Question: Open-circuit voltage of an oxide electrolyte that also conducts electrons

A pellet of Er-stabilised Bi₂O₃ separates two oxygen atmospheres at T = 900 K, with partial pressures P₁ = 10⁻⁵ Pa on side 1 and P₂ = 2.1 × 10⁴ Pa on side 2. I treat its oxide-ion conductivity as constant and let electrons carry some current too, more of it at low oxygen pressure. Over which pressures does the pellet count as an electrolyte, and what voltage appears between two identical metal leads? I would like to see the closed formula derived from the transport equations, including the sign.

Answer

The voltage of side 2 relative to side 1 is

E = (RT/F) ln{ [Pₙ^(1/4) + P₂^(1/4)] / [Pₙ^(1/4) + P₁^(1/4)] },

where Pₙ is the oxygen pressure at which the electron and ion conductivities are equal. The derivation follows.

1. Premises and conventions

(a) The temperature is uniform, transport is one-dimensional along x, and the state is steady. Side 1 is at x = 0 and side 2 at x = L.

(b) The mobile species are oxide ions O²⁻ and electrons e⁻. Holes are left out. Each species is driven by the gradient of its own electrochemical potential, without cross terms.

(c) The oxide is a single phase between P₁ and P₂. The activities of its oxide ions and oxygen vacancies, the ionic conductivity σ_ion and the electron mobility do not depend on P. The electrons are dilute.

(d) Oxygen gas is ideal, and ions, electrons and oxygen are in local equilibrium everywhere. Surface exchange is fast enough that each surface has the oxygen potential of its gas.

(e) The leads are of the same metal at the same temperature, exchange electrons reversibly with the oxide, and carry no current.

Potentials are molar: η = μ + zFφ, with μ the chemical potential, z the signed charge number, φ the electric potential and F the Faraday constant. A prime on a potential means d/dx.

2. Why the electron conductivity follows P^(−1/4)

Removing a lattice oxygen to the gas leaves a doubly charged vacancy and two electrons:

O²⁻(lattice) ⇌ ½ O₂ + vacancy + 2 e⁻.

For dilute electrons of concentration n, the law of mass action reads

K = a_V n² P^(1/2) / a_O,

where a_V and a_O are the activities of vacancies and lattice oxide ions, and K absorbs the standard pressure and the concentration scale. Solving for n gives

n = (K a_O / a_V)^(1/2) P^(−1/4).

By premise (c) the prefactor is constant, and so is the mobility. The electron conductivity σₙ is therefore proportional to P^(−1/4). Defining Pₙ by σₙ(Pₙ) = σ_ion fixes the constant:

σₙ = σ_ion (P/Pₙ)^(−1/4).

The ionic transference number, the ionic share of the total conductivity, is then

t_ion = σ_ion/(σ_ion + σₙ) = 1/[1 + (P/Pₙ)^(−1/4)].   (1)

3. The electrolytic domain

Put y = (P/Pₙ)^(1/4). Equation (1) becomes t_ion = y/(1 + y), which increases with y. For a chosen threshold θ between 0 and 1, the condition t_ion ≥ θ means y ≥ θ/(1 − θ), or

P ≥ P_θ = Pₙ [θ/(1 − θ)]⁴.   (2)

This is the electrolytic domain at level θ. At θ = 1/2 its boundary is Pₙ itself. Since holes are left out, the model sets no upper boundary.

4. Wagner's integral from zero current

The current density of a species with charge number z and conductivity σ is −σ η′/(zF). With z = −2 for the ions and z = −1 for the electrons,

i_ion = (σ_ion/2F) η_O′,   i_e = (σₙ/F) η_e′.

Local equilibrium of ½ O₂ + 2 e⁻ ⇌ O²⁻ requires

η_O = ½ μ(O₂) + 2 η_e.

Differentiate this and insert it into the ionic current. The total current density is

i = (σ_ion/2F) [½ μ(O₂)′ + 2 η_e′] + (σₙ/F) η_e′
  = (σ_ion/4F) μ(O₂)′ + [(σ_ion + σₙ)/F] η_e′.

In the steady state charge conservation makes i independent of x, and the leads carry no current, so i = 0 at every x. Hence

η_e′ = −(t_ion/4) μ(O₂)′.   (3)

The two partial currents need not vanish separately; they cancel.

Next, connect η_e to the voltmeter. Electron exchange at the contacts gives each lead the η_e of the adjacent oxide surface. Both leads have the same chemical potential of electrons, so their difference in η_e is purely electrical:

η_e(L) − η_e(0) = −F(φ₂ − φ₁) = −FE.

Here φ₁ and φ₂ are the potentials of the leads, and E = φ₂ − φ₁. Integrating (3) from side 1 to side 2, with dμ(O₂) = RT d ln P for an ideal gas, yields

E = (RT/4F) ∫ t_ion d ln P, from P₁ to P₂.   (4)

Because t_ion depends on position through P alone, the pressure profile and the thickness drop out.

5. Doing the integral

Let u = P^(1/4) and uₙ = Pₙ^(1/4). Then ln P = 4 ln u, so d ln P = 4 du/u, while (1) reads t_ion = u/(u + uₙ). The factor u cancels:

∫ t_ion d ln P = 4 ∫ du/(u + uₙ) = 4 ln[(u₂ + uₙ)/(u₁ + uₙ)].

The 4 cancels the one in (4), leaving

E = (RT/F) ln{ [Pₙ^(1/4) + P₂^(1/4)] / [Pₙ^(1/4) + P₁^(1/4)] }.   (5)

For P₂ > P₁ the logarithm is positive, so the lead on the oxygen-rich side is the positive one.

6. What the formula implies

Purely ionic limit. As Pₙ → 0 at fixed P₁ and P₂, (5) becomes the Nernst voltage

E_N = (RT/4F) ln(P₂/P₁).

Voltage loss. Taking u₂ and u₁ out of the two sums in (5) and subtracting from E_N gives

E_N − E = (RT/F) ln{ [1 + (Pₙ/P₁)^(1/4)] / [1 + (Pₙ/P₂)^(1/4)] }.   (6)

This is positive for P₂ > P₁: electrons lower the voltage.

Saturation. If P₁ → 0 at fixed P₂ with the premises kept, E_N grows without bound, but (5) tends to the finite value (RT/F) ln[1 + (P₂/Pₙ)^(1/4)].

Finding Pₙ from a voltage. Put w = exp(FE/RT). Equation (5) says u₂ + uₙ = w(u₁ + uₙ), which is linear in uₙ. Solving it and dividing by u₁ gives

Pₙ = P₁ { [(P₂/P₁)^(1/4) − w] / (w − 1) }⁴, for 0 < E < E_N.   (7)

The lower bound on E makes the denominator positive, and the upper bound does the same for the numerator.

7. Numbers for your pellet

The missing parameter is Pₙ. I assume Pₙ = 10⁻⁹ Pa for a model of Er-stabilised Bi₂O₃ that obeys the premises above, so the results belong to that model. This Pₙ lies below P₁, outside the pressure interval of the cell, and serves as a parameter of the conductivity law.

First, the domain. With the threshold θ = 0.99, equation (2) gives P_θ = 0.0961 Pa. This lies between P₁ and P₂, so the oxygen-rich surface is inside the domain and the oxygen-poor surface is outside it. At the latter, (1) gives t_ion = 0.909.

Now the voltage. The two reduced pressures are

(P₁/Pₙ)^(1/4) = 10.0,   (P₂/Pₙ)^(1/4) = 2141,

and RT/F = 77.56 mV. Dividing numerator and denominator of (5) by Pₙ^(1/4),

E = (RT/F) ln{ [1 + (P₂/Pₙ)^(1/4)] / [1 + (P₁/Pₙ)^(1/4)] } = 0.4088 V.

The Nernst voltage for the same gases is E_N = 0.4162 V, so the electrons cost 7.36 mV, in agreement with (6). The ratio E/E_N = 0.982 is the average of t_ion over ln P between the two gases, as (4) shows. It exceeds the value of t_ion at the oxygen-poor surface because t_ion rises with P across the pellet.

The plot below shows E and the Nernst voltage E_N against P₁, with T = 900 K, P₂ = 2.1 × 10⁴ Pa and Pₙ = 10⁻⁹ Pa held fixed and the premises kept throughout. The curves lie close together while P₁ is well above Pₙ and separate as P₁ falls past it. Towards still lower P₁, E_N keeps rising, whereas E levels off at the saturation value of 0.595 V.

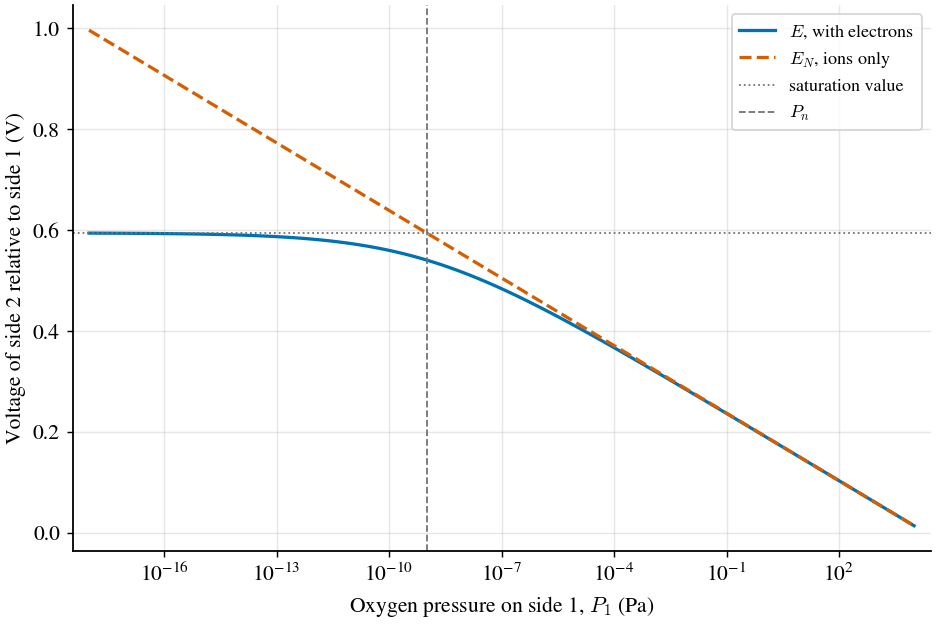

